\section*{Surface generation under a hafnium-oxide gate: $s_0$ and $D_{it}$ from three diode currents}

\subsection*{Problem}

I take a gated diode on uniformly doped p-type silicon. An n$^+$ region forms the diode, and a hafnium-oxide gate of area $A$ covers the silicon beside it. The diode is held at reverse bias of magnitude $V_R$ while the gate moves the silicon surface from accumulation through depletion to inversion. I count reverse current as positive, write $q$ for the positive elementary charge, and measure the surface band bending $\psi_s$ from the neutral substrate, positive when the bands bend down.

With $n_i$ the intrinsic density and $N_A$ the acceptor density, the bulk potential is $\phi_F=(kT/q)\ln(N_A/n_i)$. The three readings are:

\begin{center}
\begin{tabular}{lll}
Reading & Surface condition & Current \\
A & accumulation, $\psi_s\le 0$ & $I_A=$ 4 pA \\
B & depletion, $\psi_s=V_R$ & $I_B=$ 83 pA \\
C & inversion, $\psi_s=V_R+2\phi_F$ & $I_C=$ 24 pA
\end{tabular}
\end{center}

The remaining data are:
\begin{itemize}
\item Conditions: $T=$ 300 K, $V_R=$ 1 V, $A=$ 0.1 mm$^2$, $N_A=$ 10¹⁶ cm$^{-3}$.
\item Silicon: relative permittivity 11.7 (compiled value, Ioffe Institute) and band gap $E_g=$ 1.12 eV (compiled value, Wing 2021).
\item Assumed model parameters: $n_i=$ 10¹⁰ cm$^{-3}$, capture cross section $\sigma=$ 10⁻¹⁵ cm$^2$ and thermal velocity $v_{th}=$ 10⁷ cm/s, the last two equal for electrons and holes.
\end{itemize}

I also assume that the interface-state density $D_{it}$ is uniform in energy across the gap, that the intrinsic level $E_i$ lies at midgap, and that the bulk traps sit at $E_i$ with equal electron and hole lifetimes $\tau$. Gate leakage is zero. The current $I_0$ from the diode outside the gated area is the same in all three readings.

Find (a) the surface-generation current $I_s$ and the surface-generation velocity $s_0$, (b) $D_{it}$, (c) $\tau$, and (d) the band bending at which surface generation has fallen to half its depletion value.

\subsection*{Solution}

\paragraph{One interface state.} Let $f$ be the electron occupancy of a state at energy $E$, and let $n_s$, $p_s$ be the surface carrier densities. I define
\begin{equation}
n_1=n_i e^{x},\qquad p_1=n_i e^{-x},\qquad x=\frac{E-E_i}{kT}.
\end{equation}
Electrons are captured at the rate $\sigma v_{th}n_s(1-f)$ and emitted at $\sigma v_{th}n_1f$. Holes are captured at $\sigma v_{th}p_sf$ and emitted at $\sigma v_{th}p_1(1-f)$. In steady state the net emission of electrons equals that of holes, so
\begin{equation}
f=\frac{n_s+p_1}{n_s+p_s+n_1+p_1}.
\end{equation}
I put this back into the net electron emission and use $n_1p_1=n_i^2$. Each state then generates pairs at the rate
\begin{equation}
g=\sigma v_{th}\,\frac{n_i^2-n_sp_s}{n_s+p_s+n_1+p_1}.
\end{equation}

\paragraph{All interface states.} For readings B and C, I take flat quasi-Fermi levels through the depleted layer, separated by $qV_R$. Then $n_sp_s=n_i^2e^{-qV_R/kT}$. The exponential is 1.6 × 10⁻¹⁷, and I drop it against 1. With $a=(n_s+p_s)/n_i$, the generation rate per area is
\begin{equation}
G_s=\sigma v_{th}D_{it}\,kT\,n_i\,\Phi(a),\qquad
\Phi(a)=\int_{-\infty}^{\infty}\frac{dx}{2\cosh x+a}.
\end{equation}
The substitution $y=e^x$ turns the integral into
\begin{equation}
\Phi(a)=\int_0^\infty\frac{dy}{y^2+ay+1}.
\end{equation}
At $a=0$ this is an arctangent, and $\Phi(0)=\pi/2$. For $a=2\cosh t>2$, partial fractions give
\begin{equation}
\Phi(2\cosh t)=\frac{t}{\sinh t}.
\end{equation}

The states end at the band edges, $x=\pm E_g/2kT$. Cutting the $a=0$ integral there removes the fraction $(4/\pi)\arctan(e^{-E_g/2kT})=$ 5.0 × 10⁻¹⁰, so I keep the infinite limits.

With both carrier densities small against $n_i$, I therefore have
\begin{equation}
I_s=qAG_s=\tfrac12\,q n_i s_0A,\qquad s_0=\pi kT\,\sigma v_{th}D_{it}.
\end{equation}
The factor $\tfrac12$ stands in the current, and the full $\pi$ in $s_0$.

\paragraph{Does this apply at each reading?} At band bending $\psi_s$ the surface densities are
\begin{equation}
p_s=N_Ae^{-q\psi_s/kT},\qquad
n_s=\frac{n_i^2}{N_A}\,e^{q(\psi_s-V_R)/kT}.
\end{equation}
At B this gives $a=$ 1.0 × 10⁻⁶. The difference $\pi/2-\Phi(a)$ is at most $a\int dx/(4\cosh^2x)=a/2$, so $\Phi$ lies below $\pi/2$ by at most the fraction $a/\pi=$ 3.2 × 10⁻⁷.

At C, $n_s=N_A$. At A, $p_s\ge N_A$, and $n_sp_s$ lies between 0 and $n_i^2$ under reverse bias. In both cases $a\ge N_A/n_i$. Since $\Phi$ decreases with $a$, the surface current left over is at most the fraction
\begin{equation}
\eta=\frac{2}{\pi}\,\Phi\!\left(\frac{N_A}{n_i}\right)
\end{equation}
of $I_s$. Its value is 1.8 × 10⁻⁵. Inversion and accumulation both switch the surface term off, because one abundant carrier type fixes the occupancy of the states.

\paragraph{The bulk term under the gate.} Depletion also opens a generating volume in the silicon. This volume remains at inversion, so I must separate it from $I_s$. For midgap bulk traps the generation rate per volume is
\begin{equation}
G_b=\frac{n_i}{2\tau}\,\frac{2n_i}{2n_i+n+p}.
\end{equation}
I use the depletion approximation, with the acceptor charge alone setting the potential. At distance $y$ from the inner depletion edge, $\psi=qN_Ay^2/(2\varepsilon_s)$, where $\varepsilon_s$ is the permittivity of silicon. I scale this distance as
\begin{equation}
y=\lambda z,\qquad \lambda=\sqrt{\frac{2\varepsilon_s kT}{q^2N_A}},\qquad z^2=\frac{q\psi}{kT}.
\end{equation}
With $u_F=q\phi_F/kT$ and $u_R=qV_R/kT$, the carrier densities are $p=n_ie^{u_F-z^2}$ and $n=n_ie^{z^2-u_R-u_F}$. The bulk current is then $qn_iAw/(2\tau)$, with the effective generation width
\begin{equation}
w(\psi_s)=\lambda\int_0^{\sqrt{q\psi_s/kT}}
\frac{2\,dz}{2+e^{u_F-z^2}+e^{z^2-u_R-u_F}}.
\end{equation}

For the given doping, $\phi_F=$ 0.357 V and $\lambda=$ 57.8 nm. Numerical integration gives
\begin{equation}
w_B=151\ \mathrm{nm},\qquad w_C=213\ \mathrm{nm},\qquad
r=\frac{w_B}{w_C}=0.708.
\end{equation}

As a check I replace each smooth edge by a sharp one where the integrand has half its plateau height. The lower edge is at $z^2=u_F-\ln2$. The upper edge is at $z^2=u_R+u_F+\ln2$ for C, while for B the surface itself ends the range at $z^2=u_R$. The widths become 150 nm and 212 nm, within 1 per cent of the integrals.

\paragraph{(a) Surface current and velocity.} Let $I_b$ be the bulk current under the gate at C. With the residual surface terms dropped,
\begin{equation}
I_A=I_0,\qquad I_B=I_0+I_s+rI_b,\qquad I_C=I_0+I_b.
\end{equation}
Elimination of $I_0$ and $I_b$ gives
\begin{equation}
I_s=(I_B-I_A)-r(I_C-I_A).
\end{equation}
The residual terms enter this combination with weights $1-r$ and $r$, so dropping them changes $I_s$ by at most the fraction $\eta$. Numerically,
\begin{equation}
I_s=79\ \mathrm{pA}-0.708\times 20\ \mathrm{pA}=64.8\ \mathrm{pA}.
\end{equation}
With $qn_iA=$ 1.602 pA\,s/cm, the velocity is
\begin{equation}
s_0=\frac{2I_s}{qn_iA}
=\frac{2\times 64.8\ \mathrm{pA}}{1.602\ \mathrm{pA\,s/cm}}
=80.9\ \mathrm{cm/s}.
\end{equation}

The two raw current differences bracket $I_s$. The rise $I_B-I_A=$ 79 pA contains $rI_b$ in addition, and would make $s_0$ too large by 22 per cent. The drop $I_B-I_C=$ 59 pA is reduced by the bulk growth $(1-r)I_b$ between B and C, and would make $s_0$ too small by 9.0 per cent.

\paragraph{(b) Interface-state density.} I solve the expression for $s_0$:
\begin{equation}
D_{it}=\frac{s_0}{\pi kT\,\sigma v_{th}}.
\end{equation}
Here $\pi kT=$ 81.2 meV and $\sigma v_{th}=$ 1.00 × 10⁻⁸ cm$^3$/s. The units are (cm/s)/(eV\,cm$^3$/s) = cm$^{-2}$\,eV$^{-1}$, and the result is $D_{it}=$ 9.96 × 10¹⁰ cm$^{-2}$\,eV$^{-1}$.

\paragraph{(c) Bulk lifetime.} The bulk current at C is $I_b=I_C-I_A=$ 20 pA, so
\begin{equation}
\tau=\frac{qn_iAw_C}{2I_b}
=\frac{1.602\ \mathrm{pA\,s/cm}\times 213\ \mathrm{nm}}{2\times 20\ \mathrm{pA}}
=0.852\ \mu\mathrm{s}.
\end{equation}

\paragraph{(d) Where the surface term falls to half.} Half the depletion value means $\Phi(a)=\pi/4$, or
\begin{equation}
\frac{t}{\sinh t}=\frac{\pi}{4}.
\end{equation}
The root is $t=$ 1.23, which gives $a=2\cosh t=$ 3.72. On the inversion side $p_s$ is smaller than $n_s$ by the factor $e^{-qV_R/kT}(n_i/n_s)^2$, so $n_s=an_i$ to the figures shown. The band bending follows from the expression for $n_s$:
\begin{equation}
\psi_{1/2}=V_R+\phi_F+\frac{kT}{q}\ln a=1.39\ \mathrm{V}.
\end{equation}
Reading C lies at $V_R+2\phi_F=$ 1.71 V. Half of the surface current has therefore gone 0.323 V of band bending before C, when the surface electron density is still of order $n_i$ and far below $N_A$.

The plot below shows the reverse current and its surface and bulk parts against $\psi_s$, at $T=$ 300 K, $V_R=$ 1 V and $N_A=$ 10¹⁶ cm$^{-3}$, with flat quasi-Fermi levels throughout and the sharp-edge widths for the bulk term. The surface term has a broad plateau around reading B and has fallen to half at $\psi_{1/2}$, well before reading C. The bulk term stays on at inversion, which is why C lies above the current in accumulation.

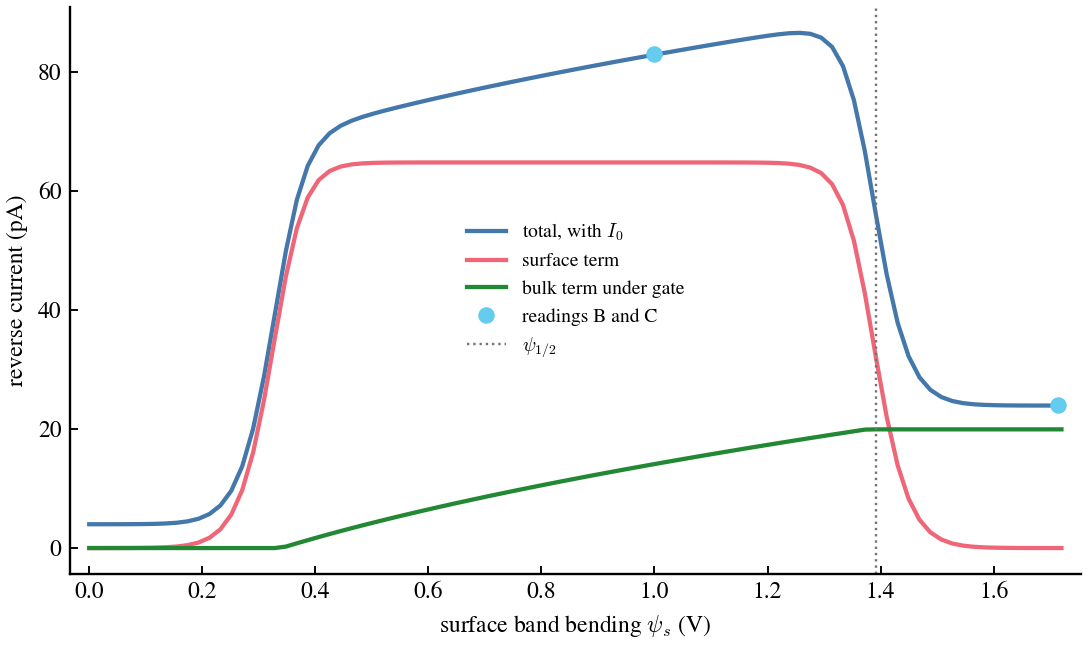

\paragraph{What the readings fix.} At a given $I_s$, the velocity $s_0$ varies as $1/n_i$, and $D_{it}$ as $1/(n_i\sigma v_{th})$. The values of $s_0$, $D_{it}$ and $\tau$ found here thus belong to the model with the assumed $n_i$, $\sigma$ and $v_{th}$.